# Water dimer: tunnelling parameters from term values

On this page we infer three tunnelling matrix elements and one reorientation angle of a model water dimer from ten term values, and we derive how the errors of the data pass into the results. All energies are quoted as frequencies, that is, divided by Planck's constant.

## The tunnelling matrix without rotation

A *version* is one of the $n$ copies of the equilibrium framework that differ in the labelling of identical nuclei and cannot be superposed by a rotation. We keep one real vibrational state localised in each version, take these states as orthonormal, and give them the common energy $E_0$. Let each version be linked to $z$ others by the same element $h$. For total angular momentum $J=0$,

$$H=E_0+hA,\qquad E=E_0+h\lambda .$$

The adjacency matrix $A$ has entry 1 for a linked pair and 0 elsewhere, and $\lambda$ is an eigenvalue of $A$ with degeneracy $g$. The diagonal of $A$ vanishes, and each diagonal entry of $A^2$ counts the neighbours of one version. Taking traces gives

$$\sum g\lambda=0,\qquad \sum g\lambda^2=nz. \tag{1}$$

Two paths that join the same pair of versions add their amplitudes and count as one link. If there are several kinds of link $t$, and no pair belongs to two kinds, then $\operatorname{tr}(A_tA_{t'})=0$ for $t\ne t'$. Equation (1) then gives

$$\sum gE=nE_0,\qquad \sum g(E-E_0)^2=n\sum_t z_th_t^2. \tag{2}$$

## Hougen's rotational factor

We treat each version as a rigid symmetric top, with body axes attached to every framework in the same way. Its energy $E_{JK}$ includes $E_0$ and is even in $K$, the projection of the angular momentum on the body $z$ axis. At orientation $\Omega$ the rotational function is proportional to $D^J_{MK}(\Omega)^*$, where $M$ is the laboratory projection. For a rotation $R$ by $\theta$ about the unit vector $\mathbf e$, our convention is $D^J_{K'K}(R)=\langle JK'|e^{-i\theta\,\mathbf e\cdot\mathbf J}|JK\rangle$, with $\mathbf J$ in units of $\hbar$ and the ordinary commutation rules.

We assume that tunnelling follows discrete paths, each with an amplitude $h$ that does not depend on the rotational state. A molecule carried along a path from version $j$ to version $j'$ at zero angular momentum starts at orientation $\Omega$ and arrives at $\Omega R$. Tunnelling therefore turns a rotational function $\psi(\Omega)$ on $j$ into $h\,\psi(\Omega R^{-1})$ on $j'$. The group law and the unitarity of $D^J$ give

$$D^J_{MK}(\Omega R^{-1})^*=\sum_{K'}D^J_{MK'}(\Omega)^*\,D^J_{KK'}(R),$$

so each path contributes

$$\langle j',K'|H|j,K\rangle=h\,D^J_{KK'}(R). \tag{3}$$

Consider a cycle of $n$ versions in which each forward step turns the body axes by $-2\pi\rho/n$ about $z$. This defines the recoil parameter $\rho$. By (3) the forward element is $he^{2\pi i\rho K/n}$, and the backward element is its complex conjugate. The amplitudes $e^{2\pi ijk/n}$ on the versions $j$ form an eigenvector for each $k=0,\dots,n-1$, with energy

$$E=E_{JK}+2h\cos\frac{2\pi(k-\rho K)}{n}. \tag{4}$$

## The eight versions of the model dimer

Monomer $a$ carries hydrogens 1 and 2, and monomer $b$ carries hydrogens 3 and 4. In the reference version $e$, monomer $b$ donates one hydrogen to the bond and monomer $a$ accepts it. We assume a framework whose mirror plane $xz$ contains the donor and bisects the acceptor, and we assume that no covalent bond breaks.

The feasible operations form the group $G_{16}$, generated by the inversion $E^*$ and the permutations

$$s=(12),\qquad c=(ab)(1\,3\,2\,4),\qquad s^2=c^4=1,\qquad scs=c^{-1}.$$

The identity and $s^*=sE^*$ leave the reference framework unchanged up to a rotation, so there are $16/2=8$ versions. We take $|e\rangle$ to be even under $s^*$ and fix all phases by $|p\rangle=p|e\rangle$, where $p$ runs over the eight permutations generated by $s$ and $c$. Since $H$ commutes with these permutations, a path from $e$ to $p'$ recurs as a path from $p$ to $pp'$. The links are thus described by the matrices $S|p\rangle=|ps\rangle$ and $C|p\rangle=|pc\rangle$.

The model has the following assumed paths and reorientations.

| Motion | Paths from $e$ | Element per path | Reorientation |
|---|---|---|---|
| Acceptor switching | two mirror images, both to $s$ | $h_s$ | $\mp\pi\rho$ about $z$ |
| Donor–acceptor interchange | one to $c$, one to $c^{-1}$ | $h_c$ | $\pi$ about $y$ |
| Bifurcation | one to $c^2=(12)(34)$ | $h_b$ | none |

Switching is the cycle (4) with $n=2$, and its two paths add to $2h_s\cos\pi\rho K$. The rotation by $\pi$ about $y$ has the matrix $Y_{KK'}=(-1)^{J-K}\delta_{K',-K}$, with eigenvalues $\tau=\pm1$. Both occur for each $|K|>0$, while $\tau=(-1)^J$ for $K=0$. Equation (3) gives

$$H=E_{JK}+2h_s\cos(\pi\rho K)\,S+h_c\,(C+C^{-1})\,Y+h_b\,C^2. \tag{5}$$

The terms commute with each other: $scs=c^{-1}$ makes $S$ commute with $C+C^{-1}$ and $C^2$, and $Y$ commutes with every even function of $K$.

The matrix $C$ arranges the versions in two rings of four. Hence $C+C^{-1}$ has the eigenvalues $2\cos(\pi k/2)$ for $k=0,1,2$, with multiplicities 2, 4, 2, and $C^2$ equals $(-1)^k$ in these eigenspaces. The matrix $S$ swaps the rings, so it is traceless in each eigenspace, and its eigenvalues $\sigma=\pm1$ occur equally often. With $q=\cos(\pi k/2)$ the levels are

$$E=E_{JK}+2\sigma h_s\cos\pi\rho K+2\tau q\,h_c+(-1)^kh_b. \tag{6}$$

For each $\sigma$ and $\tau$ the degeneracies are $g=1,2,1$ for $k=0,1,2$, not counting $M$ and nuclear spin. At given $J$ and $|K|$ there are thus two groups of three energies, one group for each $\sigma$.

A state with $k=0$ or 2 has the character $\sigma$ under $s$ and $q$ under $c$, which identifies its group. At $J=0$ we also have $E^*|p\rangle=ps\,s^*|e\rangle=|ps\rangle$, so that $\sigma$ is the parity. A level with $k=1$ and $|K|>0$ takes its $\sigma$ from the $k=0,2$ levels of its group: by (6), it is displaced from their mean by $-2h_b$.

## The data

The term values below are made for this exercise. They stand for the output of a level calculation and share an arbitrary origin. Their labels are taken as given, assigned as above; for $|K|>0$ only the $k=1$ level of each group is listed. Their errors are independent, each with the standard uncertainty $u$ = 0.05 GHz.

| $J$ | $\lvert K\rvert$ | $k$ | $E$ for $\sigma=+1$ (GHz) | $E$ for $\sigma=-1$ (GHz) |
|---|---|---|---|---|
| 0 | 0 | 0 | 50.27 | 328.59 |
| 0 | 0 | 1 | 61.14 | 339.61 |
| 0 | 0 | 2 | 70.61 | 349.06 |
| 1 | 1 | 1 | 371.78 | 440.96 |
| 2 | 2 | 1 | 1134.32 | 890.42 |

The unknowns are $h_s$, $h_c$, $h_b$ and $\rho$. The values inferred below belong to the model (5) and to these data.

## Step 1: the elements from the six levels with J = 0

At $J=0$ we have $\tau=1$, and (6) is linear in $E_0$, $h_s$, $h_c$ and $h_b$. All sums in this step and the next run over the six listed levels.

Regarded as vectors with six components, $\sigma$ and $q$ are orthogonal to each other, to the constant vector and to $(-1)^k$. Least squares therefore gives $h_s$ and $h_c$ by projection, with $\sum\sigma^2=6$ and $\sum q^2=4$. The other two parameters follow from the mean of the four levels with $k=0,2$, which is $E_0+h_b$, and the mean of the two with $k=1$, which is $E_0-h_b$:

$$h_s=\frac1{12}\sum\sigma E,\quad h_c=\frac18\sum qE,\quad h_b=\frac18\sum g(-1)^kE,\quad E_0=\frac18\sum gE. \tag{7}$$

Each estimate has the form $\sum wE$. For independent errors, two such sums with weights $w$ and $w'$ have the covariance $u^2\sum ww'$. The sums of squared weights for the three elements are $6/144$, $4/64$ and $12/64$, so

$$u(h_s)=\frac{u}{\sqrt{24}},\qquad u(h_c)=\frac u4,\qquad u(h_b)=\frac{\sqrt3\,u}{4}. \tag{8}$$

The three weight vectors are mutually orthogonal, which makes these errors uncorrelated. Each set of weights also sums to zero, so a shift of the origin leaves the elements unchanged.

| Element | Estimate (GHz) | Standard uncertainty (GHz) |
|---|---|---|
| $h_s$ | -69.603 | 0.010 |
| $h_c$ | -5.101 | 0.013 |
| $h_b$ | -0.371 | 0.022 |

The weighted centre is $E_0$ = 200.00 GHz. Each version has one link of strength $2h_s$, two of strength $h_c$ and one of strength $h_b$, so the second sum rule in (2) reads

$$\frac18\sum g(E-E_0)^2=4h_s^2+2h_c^2+h_b^2 .$$

The square root of the left side, taken from the data, is 139.40 GHz. That of the right side, taken from the estimates, is 139.39 GHz. They differ by less than $u$.

## Step 2: the links that the model leaves out

Six levels and four parameters leave two degrees of freedom, which test the choice of paths. The versions not linked to $e$ are $sc^2=(34)$, $sc$ and $sc^{-1}$. Give the first an element $h_d$. The other two are mirror images of each other and share an element $h_x$.

These links add $h_dSC^2+h_xS(C+C^{-1})$ to the matrix at $J=0$, and hence $\sigma(-1)^kh_d+2\sigma q\,h_x$ to the levels. Solving the six equations for the six parameters gives

$$h_d=\frac18\sum g\sigma(-1)^kE,\qquad h_x=\frac18\sum\sigma qE.$$

The weights differ from those of $h_b$ and $h_c$ by signs, so the uncertainties are again $\sqrt3\,u/4$ and $u/4$. We find $h_d$ = 0.021 ± 0.022 GHz and $h_x$ = 0.016 ± 0.013 GHz. Both lie within two standard uncertainties of zero, and we keep the model (5).

Inserting the added terms in (7) shows what omitting them would cost. A true $h_d$ would shift the estimate of $h_s$ by $h_d/6$ and leave $h_c$ and $h_b$ unchanged. A true $h_x$ would shift none of the three.

## Step 3: the recoil parameter

Define the signed gap $\Delta_K=E(\sigma=-1)-E(\sigma=+1)$ at equal $J$, $|K|$, $k$ and $\tau$. The rotational energy, $h_c$ and $h_b$ cancel in this difference, and (6) gives

$$\Delta_K=-4h_s\cos\pi\rho K,\qquad r_K\equiv\frac{\Delta_K}{\Delta_0}=\cos\pi\rho K. \tag{9}$$

Step 1 supplies $\Delta_0=-4h_s$ = 278.41 GHz, with variance $2u^2/3$ by (8). The table gives $\Delta_1$ = 69.18 GHz and $\Delta_2$ = -243.90 GHz, each with variance $2u^2$. The three gaps use different term values, so their errors are independent.

The levels (6) are unchanged by $\rho\to-\rho$ and by $\rho\to\rho+2$, so we adopt the range $0\le\rho\le1$. In this range $r_1$ has the single solution $\rho=\arccos(r_1)/\pi$, while $r_2$ has two solutions that add up to 1.

The replacement $\rho\to1-\rho$ multiplies $\Delta_K$ by $(-1)^K$. It exchanges the two $\sigma$ labels at odd $K$ and leaves the set of energies as it was. Unlabelled energies therefore cannot distinguish $\rho$ from $1-\rho$, and the $\sigma$ labels at $K=1$, which come from the symmetry of the $k=0,2$ levels, decide between them.

To carry the errors through, differentiate both forms of $r_K$ in (9):

$$\delta r_K=\frac{\delta\Delta_K-r_K\,\delta\Delta_0}{\Delta_0}=-\pi K\sin(\pi\rho K)\,\delta\rho .$$

Adding the independent variances gives, for $K>0$ and to first order,

$$u(r_K)=\frac{u}{|\Delta_0|}\sqrt{2+\tfrac23r_K^2},\qquad u(\rho)=\frac{u(r_K)}{\pi K\sqrt{1-r_K^2}}. \tag{10}$$

The linearisation requires $u(r_K)\ll1-|r_K|$. For both gaps, $u(r_K)$ is less than a hundredth of $1-|r_K|$.

| $K$ | $r_K$ | $u(r_K)$ | $\rho$ | $u(\rho)$ |
|---|---|---|---|---|
| 1 | 0.24848 | 0.00026 | 0.42007 | 0.00008 |
| 2 | -0.87604 | 0.00028 | 0.41991 | 0.00009 |

The second solution for $K=2$, $\rho$ = 0.58009, would make $\Delta_1$ negative and is rejected. The factor $K$ in (10) brings no gain at $K=2$ here, because $\sqrt{1-r_2^2}$ is about half of $\sqrt{1-r_1^2}$. From $K=1$, each switching path turns the body axes by $\pi\rho$, which is 75.612 ± 0.015 degrees.

## Step 4: a test of the cosine law and a prediction

The two estimates of $\rho$ share the error of $\Delta_0$, so we compare them through a function of the three independent gaps. By the double-angle formula, (9) requires $T=r_2-2r_1^2+1$ to vanish. Its variation and standard uncertainty are

$$\delta T=\frac{\delta\Delta_2-4r_1\,\delta\Delta_1+(4r_1^2-r_2)\,\delta\Delta_0}{\Delta_0},$$

$$u(T)=\frac{u}{|\Delta_0|}\sqrt{2+32r_1^2+\tfrac23\,(4r_1^2-r_2)^2}.$$

The data give $T$ = 0.00048 ± 0.00039, within two standard uncertainties of zero. One value of $\rho$ thus accounts for both gaps.

The triple-angle formula predicts the gap at $K=3$ from $\Delta_0$ and $\Delta_1$:

$$\Delta_3=\Delta_0\,(4r_1^3-3r_1),\qquad \delta\Delta_3=(12r_1^2-3)\,\delta\Delta_1-8r_1^3\,\delta\Delta_0,$$

$$u(\Delta_3)=u\sqrt{2\,(12r_1^2-3)^2+\tfrac23\,(8r_1^3)^2}.$$

The result is $\Delta_3$ = -190.45 ± 0.16 GHz. The gap is negative, so at $|K|=3$ the model places each level with $\sigma=-1$ below its partner with $\sigma=+1$.

The plot below shows the cosine law $\Delta_K=\Delta_0\cos\pi\rho K$ at fixed $\Delta_0$ = 278.41 GHz, together with the three gaps from the data and the predicted $\Delta_3$; only integer $K$ corresponds to levels. The curves for the adopted $\rho$ = 0.42007 and the rejected $\rho$ = 0.58009 both pass through the gaps at $K=0$ and $K=2$, but they have opposite signs at odd $K$. Only the adopted value reproduces the positive $\Delta_1$, and this choice fixes the negative sign of $\Delta_3$.

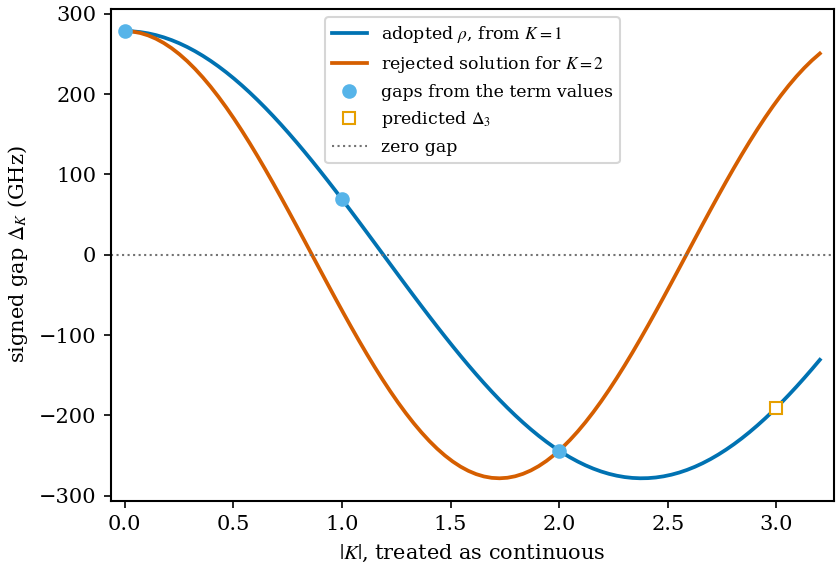

